# Residual oxygen above a dissolving getter in a closed chamber

**Premises and conventions.**

- The chamber is closed and rigid, with free volume $V$ and uniform temperature $T$. Its contents are in equilibrium. The wall neither takes up nor releases oxygen.
- The gas is ideal, and $p$ is the partial pressure of $\mathrm{O_2}$. With $b=V/(RT)$ the gas holds $bp$ moles of $\mathrm{O_2}$. Atomic oxygen is left out until Problem 5.
- The getter is $N$ moles of a metal M. It forms one uniform solid solution with $x$ moles of O atoms per mole of metal. No species containing metal enters the gas. Oxide phases are left out until Problem 7.
- Solids have constant volume and their pressure–volume terms are dropped, so their Gibbs and Helmholtz energies coincide.
- The load $n_\mathrm{O}$ is the total oxygen in gas and solution, counted in moles of **atoms**.
- Chemical potentials are molar. For the gas, $\mu_{\mathrm{O_2}}=\mu^\circ+RT\ln(p/p^\circ)$ with $p^\circ=$ 100 kPa. The oxygen potential is $\Pi=RT\ln(p/p^\circ)$.

## Problem 1. The square-root law

The metal offers $z$ equivalent interstitial sites per atom. Each site is empty or holds one O atom, and dissolved atoms do not interact. Filling sites adds a Gibbs energy $g_\mathrm{s}$ per mole of O, apart from the configurational term. The pure metal has molar Gibbs energy $g_\mathrm{M}$.

(a) Find the chemical potentials of dissolved oxygen and of the metal.

(b) Show that $x=k\sqrt p$ in dilute solution, and find $k$.

(c) Compare the pressures that the dilute law and the full law assign to the same $x$.

**Solution.**

(a) A fraction $x/z$ of the sites is filled. Counting the arrangements with Stirling's formula gives, per mole of metal,

$$g(x)=g_\mathrm{M}+xg_\mathrm{s}+RT\left[x\ln\frac xz+(z-x)\ln\left(1-\frac xz\right)\right].$$

The solid has $G=Ng$ and holds $Nx$ moles of O. Differentiate with respect to each amount at fixed value of the other:

$$\mu_\mathrm{O}=g'(x)=g_\mathrm{s}+RT\ln\frac{x}{z-x},\qquad \mu_\mathrm{M}=g-xg'=g_\mathrm{M}+zRT\ln\left(1-\frac xz\right).\tag{1}$$

The activity of the metal is therefore $a_\mathrm{M}=(1-x/z)^z\le1$.

(b) Equilibrium of $\tfrac12\mathrm{O_2}\rightleftharpoons\mathrm{O(dissolved)}$ requires $\mu_\mathrm{O}=\tfrac12\mu_{\mathrm{O_2}}$. Define the standard Gibbs energy of solution per mole of O atoms,

$$\Delta g=g_\mathrm{s}-\tfrac12\mu^\circ=\Delta h-T\Delta s.$$

Then

$$\frac{x}{z-x}=e^{-\Delta g/RT}\sqrt{\frac{p}{p^\circ}},$$

and solving for $x$,

$$x=\frac{k\sqrt p}{1+k\sqrt p/z},\qquad k=\frac{z}{\sqrt{p^\circ}}\,e^{-\Delta g/RT}.\tag{2}$$

For $x\ll z$ the denominator tends to 1, which leaves Sieverts' law:

$$x=k\sqrt p.\tag{3}$$

The exponent $\tfrac12$ comes from one molecule supplying two dissolved atoms. The constant $k$ has the dimension of pressure to the power $-\tfrac12$, and $k\sqrt{p^\circ}$ is a pure number.

(c) The full law (2) gives $\sqrt p=x/[k(1-x/z)]$, and (3) gives $\sqrt p=x/k$. At equal $x$,

$$\frac{p_\text{full}}{p_\text{dilute}}=\left(1-\frac xz\right)^{-2}.\tag{4}$$

From here on the solution is taken as dilute.

## Problem 2. The oxygen balance

(a) Find the equilibrium pressure for given $N$, $k$, $b$ and $n_\mathrm{O}$.

(b) Show that this state is the minimum of the Helmholtz energy of the chamber.

**Solution.**

(a) The metal holds $Nk\sqrt p$ moles of O atoms. The gas holds $bp$ moles of molecules, hence $2bp$ moles of atoms. The chamber is closed:

$$n_\mathrm{O}=Nk\sqrt p+2bp.\tag{5}$$

This is a quadratic in $\sqrt p$. The product of its roots is $-n_\mathrm{O}/(2b)<0$, so one root is positive and one negative. The positive one is

$$\boxed{\sqrt p=\frac{-Nk+\sqrt{N^2k^2+8bn_\mathrm{O}}}{4b}}\tag{6}$$

Multiplying numerator and denominator by $Nk+\sqrt{N^2k^2+8bn_\mathrm{O}}$ removes the difference:

$$\sqrt p=\frac{2n_\mathrm{O}}{Nk+\sqrt{N^2k^2+8bn_\mathrm{O}}}.\tag{7}$$

(b) Let $m$ moles of O be dissolved. The gas then has $n_2=(n_\mathrm{O}-m)/2$ moles of $\mathrm{O_2}$ at $p=n_2/b$. In the dilute limit $(z-x)\ln(1-x/z)\to-x$. The gas contributes $n_2(\mu_{\mathrm{O_2}}-RT)$. Together,

$$F(m)=Ng_\mathrm{M}+m\left[g_\mathrm{s}+RT\ln\frac{m}{zN}-RT\right]+n_2\left[\mu^\circ+RT\ln\frac{n_2}{bp^\circ}-RT\right].$$

With $dn_2/dm=-\tfrac12$ and $x=m/N$,

$$\frac{dF}{dm}=RT\ln\frac{x}{k\sqrt p},\qquad \frac{d^2F}{dm^2}=RT\left[\frac1m+\frac{1}{2(n_\mathrm{O}-m)}\right]>0.$$

The slope rises monotonically from $-\infty$ at $m=0$ to $+\infty$ at $m=n_\mathrm{O}$. So $F$ has a single minimum. There (3) and (5) both hold, and the pressure is (6).

## Problem 3. Small and large load

Write the result in terms of one dimensionless parameter. Find both limits and bound their errors.

**Solution.**

Define two reference pressures. With all oxygen dissolved, (3) gives $p_\mathrm{d}$. With all oxygen in the gas, the gas law gives $p_\mathrm{g}$. Their ratio fixes the load parameter $\lambda$:

$$p_\mathrm{d}=\left(\frac{n_\mathrm{O}}{Nk}\right)^2,\qquad p_\mathrm{g}=\frac{n_\mathrm{O}}{2b},\qquad \lambda=\frac{8bn_\mathrm{O}}{N^2k^2}=\frac{4p_\mathrm{d}}{p_\mathrm{g}}.\tag{8}$$

The dissolved fraction of the load is $f=Nk\sqrt p/n_\mathrm{O}$. From (7) and (5),

$$f=\frac{2}{1+\sqrt{1+\lambda}},\qquad p=f^2p_\mathrm{d}=(1-f)\,p_\mathrm{g}.\tag{9}$$

Since $0<f<1$, the pressure lies below both $p_\mathrm{d}$ and $p_\mathrm{g}$. Equating the two forms of $p$ gives $1-f=\lambda f^2/4$.

*Small load*, $\lambda\ll1$. Expansion gives $f^2=1-\tfrac12\lambda+\tfrac5{16}\lambda^2-\dots$, so

$$\boxed{p\simeq\left(\frac{n_\mathrm{O}}{Nk}\right)^2}\tag{10}$$

For a bound, use $1-f^2=(1+f)(1-f)<2(1-f)=\lambda f^2/2$:

$$0<1-\frac{p}{p_\mathrm{d}}<\frac\lambda2.\tag{11}$$

The volume has dropped out of (10). The metal holds nearly the whole load, and its composition $n_\mathrm{O}/N$ sets the pressure.

*Large load*, $\lambda\gg1$. By (9), $1-p/p_\mathrm{g}=f<2/\sqrt\lambda$. Hence $p\to p_\mathrm{g}$, the pressure without a getter.

*Crossover.* The load divides equally between gas and metal at $\lambda=8$, that is, at $Nk=\sqrt{bn_\mathrm{O}}$.

Equation (9) joins the two limits, as the plot of pressure against $\lambda$ shows for varying load at fixed $N$, $k$ and $b$. In units of $p_0=(Nk/4b)^2$ the reference pressures are $p_\mathrm{d}/p_0=\lambda^2/4$ and $p_\mathrm{g}/p_0=\lambda$. The equilibrium pressure stays below both, following $p_\mathrm{d}$ with slope 2 at small load and bending over near the crossover to approach $p_\mathrm{g}$ with slope 1.

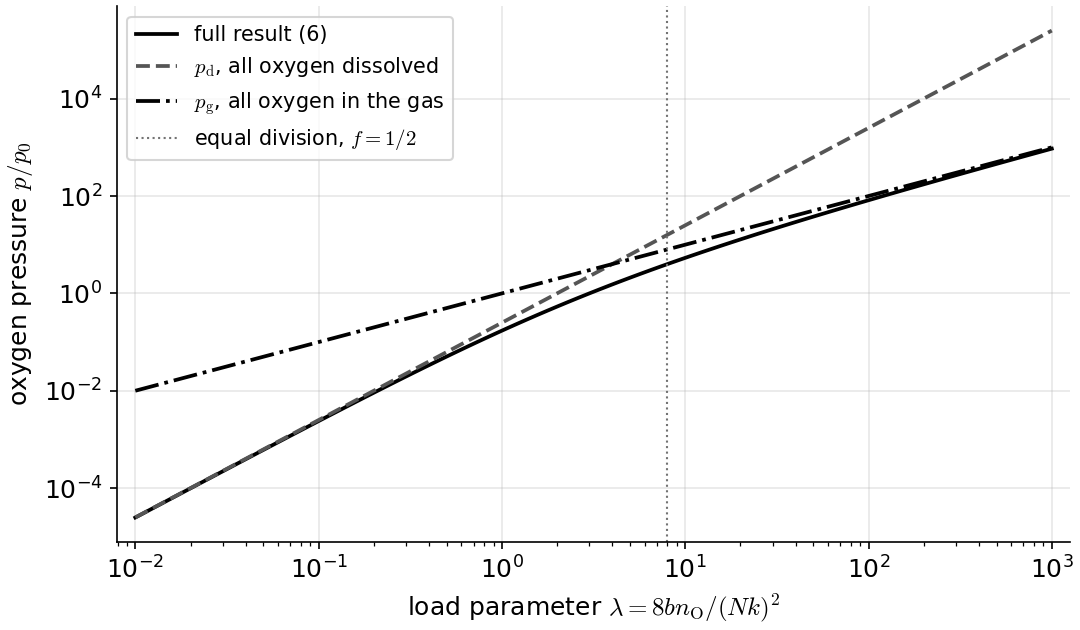

| $\lambda$ | $f$ | $p/p_\mathrm{d}$ | $p/p_\mathrm{g}$ |
|---|---|---|---|
| 0.01 | 0.998 | 0.995 | 0.00249 |
| 1 | 0.828 | 0.686 | 0.172 |
| 8 | 0.500 | 0.250 | 0.500 |
| 1000 | 0.0613 | 0.00375 | 0.939 |

Small load and dilution are separate conditions. Equation (6) needs $x=fn_\mathrm{O}/N\ll z$. Equation (10) needs $\lambda\ll1$ in addition.

## Problem 4. Amount of metal, load and temperature

(a) How much metal brings the pressure down to a target $p_*<p_\mathrm{g}$?

(b) Find the logarithmic derivatives of $p$ with respect to $n_\mathrm{O}$, $N$ and $T$. Take $V$, $\Delta h$ and $\Delta s$ as constant.

(c) Find the oxygen potential as a function of $T$ at small load.

**Solution.**

(a) Solve (5) for $N$:

$$N=\frac{n_\mathrm{O}-2bp_*}{k\sqrt{p_*}},$$

valid for $k\sqrt{p_*}\ll z$. When $p_*\ll p_\mathrm{g}$, doubling the metal divides the pressure by 4.

(b) Differentiate (5) and divide by $n_\mathrm{O}$. The two terms carry the weights $f$ and $1-f$:

$$d\ln n_\mathrm{O}=f\left(d\ln N+d\ln k+\tfrac12\,d\ln p\right)+(1-f)\left(d\ln b+d\ln p\right).$$

The coefficient of $d\ln p$ is $(2-f)/2$. At fixed temperature,

$$\frac{\partial\ln p}{\partial\ln n_\mathrm{O}}=\frac{2}{2-f},\qquad \frac{\partial\ln p}{\partial\ln N}=-\frac{2f}{2-f}.\tag{12}$$

The pressure rises with the load. The exponent goes from 2 at small load to 1 at large load.

For the temperature use $d\ln b/d\ln T=-1$ and, from (2), $d\ln k/d\ln T=\Delta h/(RT)$:

$$\frac{\partial\ln p}{\partial\ln T}=\frac{2}{2-f}\left[1-f-f\,\frac{\Delta h}{RT}\right].\tag{13}$$

For $f\to0$ this is 1, the gas law at constant volume. For $f\to1$ it is $-2\Delta h/(RT)$. With exothermic solution, $\Delta h<0$, heating raises the pressure at every load.

(c) Insert $\sqrt p=x/k$ and $k$ from (2) into the definition of $\Pi$:

$$\Pi=2\Delta h-2T\Delta s+2RT\ln\frac xz.\tag{14}$$

At small load $x\simeq n_\mathrm{O}/N$, independent of $T$. Then $\Pi(T)$ is a straight line with intercept $2\Delta h$ and slope $-2\Delta s+2R\ln(x/z)$. Lowering the load turns the line downward about its intercept.

## Problem 5. Atomic oxygen in the gas

Admit the equilibrium $\tfrac12\mathrm{O_2}\rightleftharpoons\mathrm{O(gas)}$, with standard Gibbs energy $\Delta g_\mathrm{a}$ per mole of atoms. How does (6) change? When do free atoms outnumber molecules?

**Solution.**

Equality of chemical potentials gives the partial pressure of atoms,

$$p_\mathrm{a}=\kappa\sqrt p,\qquad \kappa=\sqrt{p^\circ}\,e^{-\Delta g_\mathrm{a}/RT}.\tag{15}$$

The gas holds a further $bp_\mathrm{a}$ moles of O. The balance becomes

$$n_\mathrm{O}=(Nk+b\kappa)\sqrt p+2bp.$$

This is (5) with $Nk$ replaced by $Nk(1+\varepsilon)$, where

$$\varepsilon=\frac{b\kappa}{Nk}\tag{16}$$

is the ratio of free atoms to dissolved atoms. Equations (6) to (11) hold with the same replacement. The small-load pressure is multiplied by $(1+\varepsilon)^{-2}$, a relative decrease of less than $2\varepsilon$.

By (15), $p_\mathrm{a}>p$ when $p<\kappa^2$. This condition is distinct from $\varepsilon\ll1$. Atoms can thus be the main oxygen species of the gas while (6) still gives the $\mathrm{O_2}$ pressure.

## Problem 6. Less than one molecule in the chamber

At small load the number of molecules implied by (10) is $\nu=N_\mathrm{A}bp_\mathrm{d}$, with $N_\mathrm{A}$ the Avogadro constant. Show that (10) gives the mean pressure even for $\nu\ll1$. Use the canonical ensemble with $L=N_\mathrm{A}n_\mathrm{O}$ oxygen atoms, each dissolved or bound in $\mathrm{O_2}$.

**Solution.**

An ideal species of $i$ particles has the partition function $q^i/i!$ and, for large $i$, the molar chemical potential $RT\ln(i/q)$. Comparison with the dilute form of (1) and with $\mu_{\mathrm{O_2}}$ identifies

$$q_\mathrm{s}=N_\mathrm{A}Nz\,e^{-g_\mathrm{s}/RT},\qquad q_\mathrm{g}=N_\mathrm{A}bp^\circ e^{-\mu^\circ/RT}.$$

By (2) and (8), $L^2q_\mathrm{g}/q_\mathrm{s}^2=\nu$. The probability of $j$ molecules in the gas is

$$P_j\propto\frac{q_\mathrm{g}^{\,j}}{j!}\,\frac{q_\mathrm{s}^{\,L-2j}}{(L-2j)!},$$

so that

$$(j+1)P_{j+1}=\nu\,\frac{(L-2j)(L-2j-1)}{L^2}\,P_j.$$

Sum over $j$:

$$\langle j\rangle=\frac{\nu}{L^2}\,\bigl\langle(L-2j)(L-2j-1)\bigr\rangle.$$

The product in the average lies between $L^2-L-4jL$ and $L^2$. The upper bound gives $\langle j\rangle\le\nu$. Insert this into the lower bound and use $4\nu/L=\lambda/2$. The mean pressure $\bar p=\langle j\rangle/(N_\mathrm{A}b)$ then obeys

$$1-\frac1L-\frac\lambda2\le\frac{\bar p}{p_\mathrm{d}}\le1.\tag{17}$$

Thus (10) holds as an ensemble mean for $L\gg1$ and $\lambda\ll1$, whatever the size of $\nu$. The probability of finding at least one molecule is at most $\langle j\rangle$, hence at most $\nu$. For $\nu\ll1$ the chamber is mostly free of $\mathrm{O_2}$, and $\Pi$ is fixed by the dissolved atoms through (14).

## Problem 7. Oxide phases

(a) The getter can form one oxide, a pure phase $\mathrm{MO_2}$ with standard Gibbs energy of formation $\Delta G_\mathrm{M}$ per mole of $\mathrm{O_2}$. Give a sufficient condition for its absence.

(b) The chamber also receives $n_\mathrm{X}$ moles of a second oxide $\mathrm{XO_2}$, with standard Gibbs energy of formation $\Delta G_\mathrm{X}$, and no free X. Both X and $\mathrm{XO_2}$ are pure, non-volatile solids that do not mix or combine with the getter. How much oxide is reduced at equilibrium? Take the getter as dilute and free of $\mathrm{MO_2}$ throughout.

**Solution.**

Define for each oxide the pressure at which it coexists with its pure element:

$$p_\mathrm{M}=p^\circ e^{\Delta G_\mathrm{M}/RT},\qquad p_\mathrm{X}=p^\circ e^{\Delta G_\mathrm{X}/RT}.\tag{18}$$

(a) Forming one mole of $\mathrm{MO_2}$ from the solution and the gas changes the free energy by

$$\Delta G_\mathrm{M}-RT\ln a_\mathrm{M}-RT\ln\frac{p}{p^\circ}=RT\ln\frac{p_\mathrm{M}}{a_\mathrm{M}\,p}.$$

The oxide is absent when this is positive. Since $a_\mathrm{M}\le1$, it suffices that $p<p_\mathrm{M}$, or $\Pi<\Delta G_\mathrm{M}$.

(b) Reducing $\xi$ moles raises the load to $n_\mathrm{O}+2\xi$. Write $p(n)$ for the pressure (6) at load $n$. With gas and getter in equilibrium at each $\xi$,

$$\frac{dF}{d\xi}=-\Delta G_\mathrm{X}+RT\ln\frac{p(n_\mathrm{O}+2\xi)}{p^\circ}=RT\ln\frac{p(n_\mathrm{O}+2\xi)}{p_\mathrm{X}}.$$

By (12) this slope increases with $\xi$. The minimum of $F$ on $0\le\xi\le n_\mathrm{X}$ falls into one of three cases.

- If $p(n_\mathrm{O})\ge p_\mathrm{X}$, nothing is reduced.
- If $p(n_\mathrm{O}+2n_\mathrm{X})\le p_\mathrm{X}$, all the oxide is reduced, and the final pressure is $p(n_\mathrm{O}+2n_\mathrm{X})$.
- Otherwise X and $\mathrm{XO_2}$ coexist and $p=p_\mathrm{X}$. The balance (5) gives $\xi=\tfrac12\left(Nk\sqrt{p_\mathrm{X}}+2bp_\mathrm{X}-n_\mathrm{O}\right)$.

## Problem 8. Zirconium foil in a closed ampoule

An ampoule of free volume 20 cm³ contains 1 g of oxygen-free zirconium foil, of atomic mass 91.22 amu. It is sealed with 1 kPa of $\mathrm{O_2}$ at 300 K and brought to equilibrium at 1000 K.

Treat foil and gas as a model system with these assumed parameters:

- $z=$ 1 site per metal atom;
- $\Delta h=$ −550 kJ/mol and $\Delta s=$ −90 J/(mol K), per mole of O and independent of temperature;
- $\Delta G_\mathrm{M}=$ −900 kJ/mol and $\Delta g_\mathrm{a}=$ 190 kJ/mol at 1000 K.

Results that depend on them are the model's, not those of real zirconium.

(a) Find the residual pressure and the oxygen potential.

(b) Check dilution, absence of the oxide and the effect of free atoms.

(c) Interpret the pressure in terms of molecules.

(d) Find the response to heating to 1100 K, and to raising $\Delta h$ by 10 kJ/mol.

**Solution.**

(a) The foil mass divided by the molar mass gives $N=$ 0.0110 mol. The filling supplies

$$n_\mathrm{O}=\frac{2p_\text{fill}V}{RT_\text{fill}},$$

which is 1.60 × 10⁻⁵ mol of atoms. At 1000 K, $b=$ 2.41 × 10⁻⁹ mol/Pa. Without the foil the pressure would be $p_\mathrm{g}=$ 3.33 kPa.

The Gibbs energy of solution is $\Delta g=$ −460 kJ/mol. By (2), $k\sqrt{p^\circ}=$ 1.07 × 10²⁴. By (8), $\lambda=$ 2.26 × 10⁻⁵², so the load is small. The crossover $\lambda=8$ would require $\Delta g=$ 43.0 kJ/mol.

Equation (7) gives the residual pressure

$p=$ **1.89 × 10⁻⁴⁹ Pa**.

By (11), the small-load form (10) agrees with this to a relative error below 1.13 × 10⁻⁵². The oxygen potential is $\Pi=$ -1029 kJ/mol.

(b) *Dilution.* The composition is $x=fn_\mathrm{O}/N=$ 0.00146, so $x\ll z$. By (4), the full site law gives a pressure higher by 0.293 % at this composition.

*Oxide.* From (18), $p_\mathrm{M}=$ 9.77 × 10⁻⁴³ Pa. This exceeds $p$, so the model foil stays a single solid solution.

*Free atoms.* From (15), $p_\mathrm{a}=$ 1.63 × 10⁻³² Pa, so atoms outnumber molecules in the gas. From (16), $\varepsilon=$ 2.45 × 10⁻³⁶. Including the atoms lowers $p$ by a fraction of less than 4.90 × 10⁻³⁶.

(c) The ampoule holds $L=$ 9.66 × 10¹⁸ oxygen atoms, and $\nu=$ 2.73 × 10⁻³⁴. The conditions $L\gg1$ and $\lambda\ll1$ are met, so by (17) the pressure found in (a) is the ensemble mean. The probability that the gas contains any $\mathrm{O_2}$ molecule at a given instant is at most 2.73 × 10⁻³⁴.

(d) At 1000 K, (13) gives $\partial\ln p/\partial\ln T=$ 132. Evaluating (7) at 1100 K gives 3.15 × 10⁻⁴⁴ Pa for the solid solution, higher by a factor of 1.67 × 10⁵.

By (2) and (10), raising $\Delta h$ by $\delta$ at fixed $T$ and $\Delta s$ multiplies $p$ by $e^{2\delta/RT}$. For $\delta=$ 10 kJ/mol the factor is 11.1.

## Problem 9. The same ampoule with a gate oxide

The ampoule of Problem 8 also contains a film of a model gate oxide $\mathrm{XO_2}$ on an inert carrier, apart from the foil. The film has area $S=$ 4 cm² and thickness $d=$ 10 nm. Its assumed molar volume is $v=$ 25 cm³/mol, and its assumed Gibbs energy of formation at 1000 K is $\Delta G_\mathrm{X}=$ −730 kJ/mol.

(a) Find the equilibrium state at 1000 K.

(b) Bound the time needed to reach it, if oxygen leaves the film as O and $\mathrm{O_2}$ through the gas. The mass of an O atom is $m_\mathrm{O}=$ 16 amu.

**Solution.**

(a) The film contains $n_\mathrm{X}=Sd/v=$ 1.60 × 10⁻⁷ mol of oxide. Complete reduction raises the load by 2.00 %. At this load (7) gives 1.96 × 10⁻⁴⁹ Pa, while (18) gives $p_\mathrm{X}=$ 7.40 × 10⁻³⁴ Pa.

Hence $p(n_\mathrm{O}+2n_\mathrm{X})<p_\mathrm{X}$, the second case of Problem 7: at equilibrium the whole film is reduced. The foil ends at $x=$ 0.00149, still dilute, and the pressure is still below $p_\mathrm{M}$.

(b) By detailed balance, a surface of coexisting X and $\mathrm{XO_2}$ emits what it would absorb from gas at $p_\mathrm{X}$. Take this emission as independent of the actual gas pressure. Sticking probabilities are at most 1, so the Hertz–Knudsen impingement flux bounds the number of O atoms emitted per area and time:

$$J_\text{max}=\frac{\kappa\sqrt{p_\mathrm{X}}}{\sqrt{2\pi m_\mathrm{O}k_\mathrm{B}T}}+\frac{2p_\mathrm{X}}{\sqrt{4\pi m_\mathrm{O}k_\mathrm{B}T}}.$$

Here $k_\mathrm{B}$ is the Boltzmann constant. The first term counts free atoms, and the second counts two atoms per molecule of mass $2m_\mathrm{O}$. The film must lose $2N_\mathrm{A}n_\mathrm{X}$ atoms, so

$$t\ge\frac{2N_\mathrm{A}n_\mathrm{X}}{SJ_\text{max}}.$$

For the model this bound is 2.26 × 10²² s.

The model foil thus sets an equilibrium oxygen potential of -1028 kJ/mol, which is 298 kJ/mol below the coexistence value of the film. Over times much shorter than the bound, the film keeps nearly all its oxygen, and the foil keeps the composition and oxygen potential found in Problem 8.